An interface trap that fills during a slow gate sweep leaves its mark twice. Its charge must be balanced by extra gate voltage, which stretches the high-frequency curve sideways; Terman's method turns this stretch into a trap density. If the ac signal is slow enough, the same charge also flows in the measurement and raises the capacitance. The curves below are calculated for p-type silicon under 20 nm of oxide. The "patches" are two wide, equal areas with different fixed oxide charge.

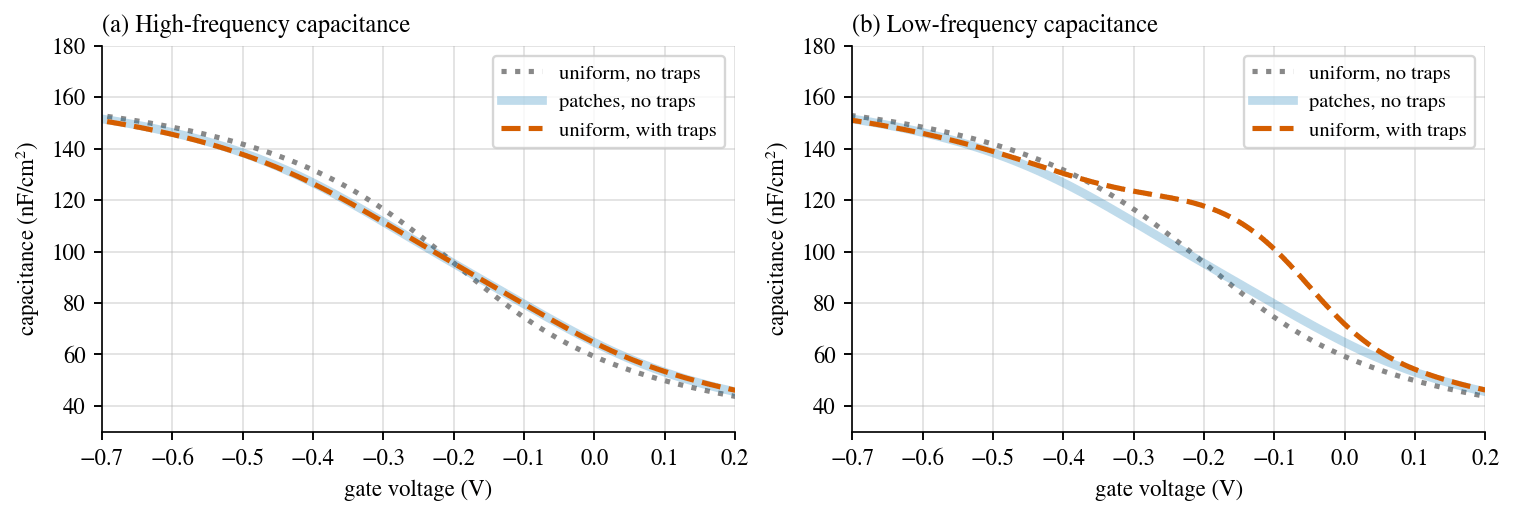

Go to −0.2 V, where the three curves in (a) cross. From the stretch there, Terman's method gives $9.8\times10^{11}$ cm⁻² eV⁻¹ for the dashed curve and the blue one alike. Now read the dashed curve at the same voltage in both panels, and convert each reading $C$ to the silicon-side capacitance

$$C_s=\frac{C\,C_{ox}}{C_{ox}-C},\qquad C_{ox}=172.7\ \text{nF/cm}^2 .$$

The difference between the two $C_s$, divided by the elementary charge, is close to $10^{12}$ cm⁻² eV⁻¹: sideways stretch and vertical rise count the same traps. For the blue curve the second count is zero.

The agreement requires traps too slow for the high-frequency signal. Near flat band at 300 K, real traps can largely follow 1 MHz, so a small rise there doesn't exclude them.